# Steady photodeposition on an irradiated optic

**Problem.** A lens stands in a gas that contains a condensable contaminant, and its surface is irradiated with ultraviolet light. An adsorbed molecule either returns to the gas or is photolysed and fixed in a permanent film. Derive the steady rate of fixation, its forms in weak and in strong light with their errors, and the thickness of the film. Evaluate the results for a model siloxane on a fused-silica lens at 193 nm.

## Premises and conventions

Fluxes, site densities and fixation rates refer to unit area of the surface. "Adsorbed" means reversibly held, and "fixed" means converted into permanent deposit.

**P1. Gas.** The contaminant is an ideal gas of molecular mass $m$ at temperature $T$. Its partial pressure $p$ next to the surface is constant, and the molecules moving towards the surface have a Maxwell distribution. The light does not act on molecules in the gas.

**P2. Sites.** The surface carries $N_s$ equivalent, independent sites per unit area, each holding at most one adsorbed molecule. The occupied fraction is the coverage $\theta$. Molecules strike the sites at random. One that strikes a free site sticks with probability $s$, where $0<s\le 1$; one that strikes an occupied site returns to the gas.

**P3. Desorption.** An adsorbed molecule desorbs with probability $1/\tau$ per unit time, where $\tau$ is the thermal residence time. The surface is held at $T$, and $\tau$ does not depend on the light.

**P4. Photolysis.** The light is continuous and monochromatic, with photon flux $I$ at the adsorbed layer. An adsorbed molecule is fixed by a one-photon process with probability $qI$ per unit time, independently of desorption. The photolysis cross-section $q$ is thus the absorption cross-section multiplied by the quantum yield of fixation. An absorption that does not fix the molecule leaves it adsorbed and unchanged.

**P5. Renewal of sites.** A fixed molecule leaves the adsorbed layer, and its site becomes free. The deposit offers the same $N_s$, $s$, $\tau$ and $q$ as the bare surface. It is not removed, and it does not alter $I$. Each fixed molecule adds a volume $v$ to it.

A photon of wavelength $\lambda$ carries the energy $hc/\lambda$, with $h$ the Planck constant and $c$ the speed of light. An irradiance $E$ at the adsorbed layer therefore corresponds to

$$I=\frac{E\lambda}{hc}. \tag{1}$$

## Step 1. The arrival flux

By P1 the number density of the contaminant is $p/(k_BT)$, with $k_B$ the Boltzmann constant. Let $u$ be the velocity component directed towards the surface. Its normalised Maxwell distribution is

$$f(u)=\sqrt{\frac{m}{2\pi k_BT}}\,\exp\!\left(-\frac{mu^2}{2k_BT}\right).$$

A molecule with $u>0$ reaches the surface within a time $dt$ if it starts within a distance $u\,dt$ of it. Each velocity therefore contributes to the flux with the weight $u$. Since $\int_0^\infty u\,e^{-mu^2/2k_BT}\,du=k_BT/m$, the arrival flux is

$$F=\frac{p}{k_BT}\int_0^\infty u\,f(u)\,du=\frac{p}{\sqrt{2\pi mk_BT}}. \tag{2}$$

## Step 2. The balance of the adsorbed layer

There are $N_s\theta$ adsorbed molecules per unit area, and three processes change this number.

- Adsorption adds $sF(1-\theta)$ per unit time, because a fraction $1-\theta$ of the arrivals meets a free site and a fraction $s$ of those sticks (P2).
- Desorption removes $N_s\theta/\tau$ per unit time (P3).
- Fixation removes $qIN_s\theta$ per unit time (P4).

By P5 the total number of sites stays $N_s$ while the film grows, so the balance is

$$N_s\frac{d\theta}{dt}=sF(1-\theta)-\frac{N_s\theta}{\tau}-qIN_s\theta. \tag{3}$$

Define the rate constants of adsorption, desorption and photolysis, and their sum:

$$k_a=\frac{sF}{N_s},\qquad k_d=\frac1\tau,\qquad k_p=qI,\qquad K=k_a+k_d+k_p.$$

Dividing Eq. (3) by $N_s$ and collecting the terms in $\theta$ gives

$$\frac{d\theta}{dt}=k_a-K\theta. \tag{4}$$

## Step 3. The steady coverage and its stability

The right side of Eq. (4) is linear in $\theta$ and vanishes at the single value

$$\theta_s=\frac{k_a}{K}=\frac{sF}{sF+N_s\,(1/\tau+qI)}, \tag{5}$$

which lies between 0 and 1 because $0<k_a<K$. The deviation $\delta=\theta-\theta_s$ obeys $d\delta/dt=-K\delta$. For an initial coverage $\theta_i$ at $t=0$, integration gives

$$\theta(t)=\theta_s+(\theta_i-\theta_s)\,e^{-Kt}. \tag{6}$$

Since $K>0$, the coverage relaxes to $\theta_s$ from any initial value, with the time constant $1/K$.

## Step 4. The steady fixation rate

The number of molecules fixed per unit area and time is the last term of Eq. (3), $qIN_s\theta$. Its steady value is $R=qIN_s\theta_s$, and Eq. (5) turns this into

$$\boxed{R=\frac{qIN_s\,sF}{sF+N_s\,(1/\tau+qI)}} \tag{7}$$

This holds under P1 to P5 once $Kt\gg1$. In terms of the rate constants it reads $R=N_sk_ak_p/K=sF\,k_p/K$.

The same rate follows from the fate of a single molecule. Desorption and photolysis are independent, so a molecule is still adsorbed at a time $t'$ after sticking with probability $e^{-(k_d+k_p)t'}$. If it is still there, it is fixed in the next interval $dt'$ with probability $k_p\,dt'$. Its total probability of being fixed is

$$P=\int_0^\infty k_p\,e^{-(k_d+k_p)t'}\,dt'=\frac{k_p}{k_d+k_p}=\frac{qI\tau}{1+qI\tau}.$$

Molecules stick at the rate $sF(1-\theta_s)$, and Eq. (5) gives $1-\theta_s=(k_d+k_p)/K$. Multiplying the sticking rate by $P$ yields

$$R=sF\,(1-\theta_s)\,P=sF\,\frac{k_p}{K}, \tag{8}$$

in agreement with Eq. (7). The rate falls short of $sF$ by two factors: $1-\theta_s$ accounts for arrivals turned away by occupied sites, and $P$ for molecules that desorb before they are photolysed.

## Step 5. The two regimes

Setting $I=0$ in Eq. (5) gives the coverage in the dark,

$$\theta_0=\frac{k_a}{k_a+k_d}=\frac{sF\tau}{N_s+sF\tau}. \tag{9}$$

Define the crossover flux $I_c$ as the photon flux at which $k_p=k_a+k_d$, and measure the light in units of it:

$$I_c=\frac1q\left(\frac1\tau+\frac{sF}{N_s}\right),\qquad x=\frac{I}{I_c}=\frac{k_p}{k_a+k_d}. \tag{10}$$

Then $K=(k_a+k_d)(1+x)$ and $k_p/K=x/(1+x)$. Equations (5) and (8) become

$$\theta_s=\frac{\theta_0}{1+x},\qquad R=sF\,\frac{x}{1+x}. \tag{11}$$

**Weak light, $x\ll1$.** To first order in $x$, Eq. (11) gives $R\simeq sFx$. Inserting $sF=N_sk_a$ and Eqs. (9) and (10) gives the weak-light form

$$R_w=sFx=qIN_s\theta_0. \tag{12}$$

The dark coverage does not depend on $I$, so the rate is proportional to $I$: the light acts on a layer whose population is set by adsorption and desorption. For a sparse layer, $sF\tau\ll N_s$, Eq. (12) reduces to $qI\,sF\tau$. For a saturated layer, $sF\tau\gg N_s$, it reduces to $qIN_s$. Since $R=R_w/(1+x)$, the relative error of the weak-light form is

$$\frac{R_w-R}{R}=x. \tag{13}$$

**Strong light, $x\gg1$.** The factor $x/(1+x)$ tends to 1, so that

$$R\simeq sF. \tag{14}$$

The rate is now set by the supply of molecules, and the limit contains none of $I$, $q$, $\tau$ and $N_s$. From Eqs. (10) and (11), its relative error is

$$\frac{sF-R}{R}=\frac1x=\frac{1}{qI\tau}+\frac{sF}{qIN_s}. \tag{15}$$

Both terms are positive, so both must be small. The first condition, $qI\tau\gg1$, says that photolysis outruns desorption, so that $P$ is close to 1. The second, $qIN_s\gg sF$, says that photolysis clears the sites faster than the gas fills them. It makes the coverage low, because $\theta_s<k_a/k_p=sF/(qIN_s)$.

The first condition does not suffice by itself. If $k_d\ll k_p\ll k_a$, then $qI\tau\gg1$, yet $x\ll1$ and $\theta_s$ is close to 1. The rate is then approximately $qIN_s$ and is still proportional to the light.

**The crossover.** Taking the reciprocal of $R$ in Eq. (11) joins the two regimes:

$$\frac1R=\frac1{R_w}+\frac1{sF}. \tag{16}$$

Hence $R$ lies below both limiting forms and is at least half of the smaller one. The two forms intersect at $I=I_c$, where $R=sF/2$. By Eqs. (13) and (15), the weak-light form errs by at most one tenth of $R$ for $I\le I_c/10$, and the strong-light form does so for $I\ge10\,I_c$.

## Step 6. Response to light, contaminant and residence time

Write $\ln R=\ln N_s+\ln k_a+\ln k_p-\ln K$. Here $k_p\propto I$, $k_a\propto F$ and $k_d\propto1/\tau$, and the derivative of $\ln K$ with respect to the logarithm of any one rate constant is that constant divided by $K$. Varying one quantity at a time gives

$$\frac{\partial\ln R}{\partial\ln I}=1-\frac{k_p}{K}=\frac{1}{1+x},$$

$$\frac{\partial\ln R}{\partial\ln F}=1-\frac{k_a}{K}=1-\theta_s,$$

$$\frac{\partial\ln R}{\partial\ln\tau}=\frac{k_d}{K}=\frac{1-\theta_0}{1+x}.$$

The order in the light falls from 1 to 0 as $I$ rises through $I_c$, and the dependence on the residence time fades with it. The order in the arrival flux, and by Eq. (2) in the partial pressure, is close to 1 whenever the coverage is low, in either regime.

## Step 7. The thickness of the film

Let the surface come to equilibrium in the dark, and switch the light on at $t=0$, so that $\theta_i=\theta_0$. The number of molecules fixed per unit area is the time integral of $k_pN_s\theta$. With Eq. (6),

$$N(t)=\int_0^t k_pN_s\,\theta(t')\,dt'=Rt+\frac{k_p}{K}\,N_s(\theta_0-\theta_s)\left(1-e^{-Kt}\right).$$

Equation (11) gives $\theta_0-\theta_s=\theta_0\,x/(1+x)$, and $k_p/K=x/(1+x)$. The mean thickness, defined as deposited volume per unit area, is $d=vN$ by P5:

$$d(t)=vRt+vN_s\theta_0\left(\frac{x}{1+x}\right)^{2}\left(1-e^{-Kt}\right). \tag{17}$$

The first term is steady growth at the speed $vR$. The second comes from the surplus of molecules adsorbed in the dark, and it stays below $vN_s\theta_0$ at all times.

## Step 8. Numerical illustration

A fused-silica lens at $T$ = 295 K is irradiated at $\lambda$ = 193 nm for a time $t$ = 3600 s. The gas contains a model siloxane of mass $m$ = 296.6 amu at a partial pressure $p$ = 10⁻⁶ Pa. The following parameters are assumed, so the results are those of the model:

- sticking probability $s$ = 0.1;
- site density $N_s$ = 10¹⁴ $\mathrm{cm^{-2}}$;
- residence time $\tau$ = 10 s;
- photolysis cross-section $q$ = 10⁻¹⁸ $\mathrm{cm^2}$;
- deposited volume per molecule $v$ = 0.2 $\mathrm{nm^3}$.

**Supply and dark layer.** Equation (2) gives $F$ = 8.91 × 10¹¹ $\mathrm{cm^{-2}\,s^{-1}}$, so the strong-light rate is $sF$ = 8.91 × 10¹⁰ $\mathrm{cm^{-2}\,s^{-1}}$. The rate constants are $k_a$ = 8.91 × 10⁻⁴ $\mathrm{s^{-1}}$ and $k_d$ = 0.100 $\mathrm{s^{-1}}$, and Eq. (9) gives $\theta_0$ = 0.00883. The relaxation time $1/K$ is at most $1/(k_a+k_d)$ = 9.91 s, less than a hundredth of the exposure. The second term of Eq. (17) adds less than 0.00177 nm.

**Crossover.** The photon energy is 6.42 eV. Equation (10) gives $I_c$ = 1.01 × 10¹⁷ $\mathrm{cm^{-2}\,s^{-1}}$, which by Eq. (1) is an irradiance of 104 $\mathrm{mW/cm^2}$.

**Rates and thicknesses.** Equations (5), (7), (12) and (17) give the following values.

| $E$ ($\mathrm{mW/cm^2}$) | $x$ | $\theta_s$ | $R$ ($\mathrm{cm^{-2}\,s^{-1}}$) | $R/R_w$ | $R/(sF)$ | $d$ (nm) |
|---|---|---|---|---|---|---|
| 1 | 0.00963 | 0.00874 | 8.50 × 10⁸ | 0.990 | 0.00954 | 0.00612 |
| 10 | 0.0963 | 0.00805 | 7.82 × 10⁹ | 0.912 | 0.0878 | 0.0563 |
| 100 | 0.963 | 0.00450 | 4.37 × 10¹⁰ | 0.509 | 0.491 | 0.315 |
| 1000 | 9.63 | 8.31 × 10⁻⁴ | 8.07 × 10¹⁰ | 0.0941 | 0.906 | 0.582 |
| 10000 | 96.3 | 9.07 × 10⁻⁵ | 8.82 × 10¹⁰ | 0.0103 | 0.990 | 0.636 |

The tenfold rise in irradiance from the first row to the second multiplies the rate by 9.21, close to the proportionality of Eq. (12). The same rise from the fourth row to the fifth multiplies it by 1.09, because the rate is approaching the supply limit of Eq. (14). At the highest irradiance, halving the light leaves the fraction 0.990 of the rate, whereas halving the siloxane partial pressure leaves the fraction 0.500.

The steady fixation rate $R$ of Eq. (7) is plotted against the irradiance on logarithmic axes, together with its two limiting forms, for $p$ = 10⁻⁶ Pa, $T$ = 295 K and the assumed parameters above. It follows $R_w$ in weak light, levels off towards the supply limit $sF$ in strong light, and lies below both throughout. The two forms intersect at $I=I_c$, an irradiance of 104 $\mathrm{mW/cm^2}$, where the full rate is half of either.

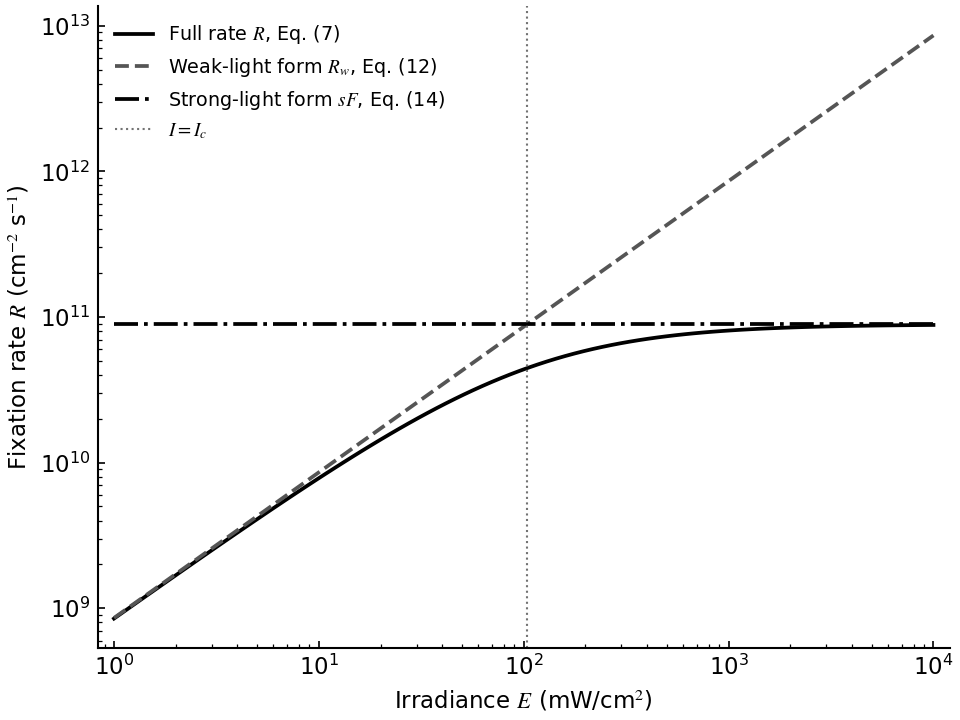

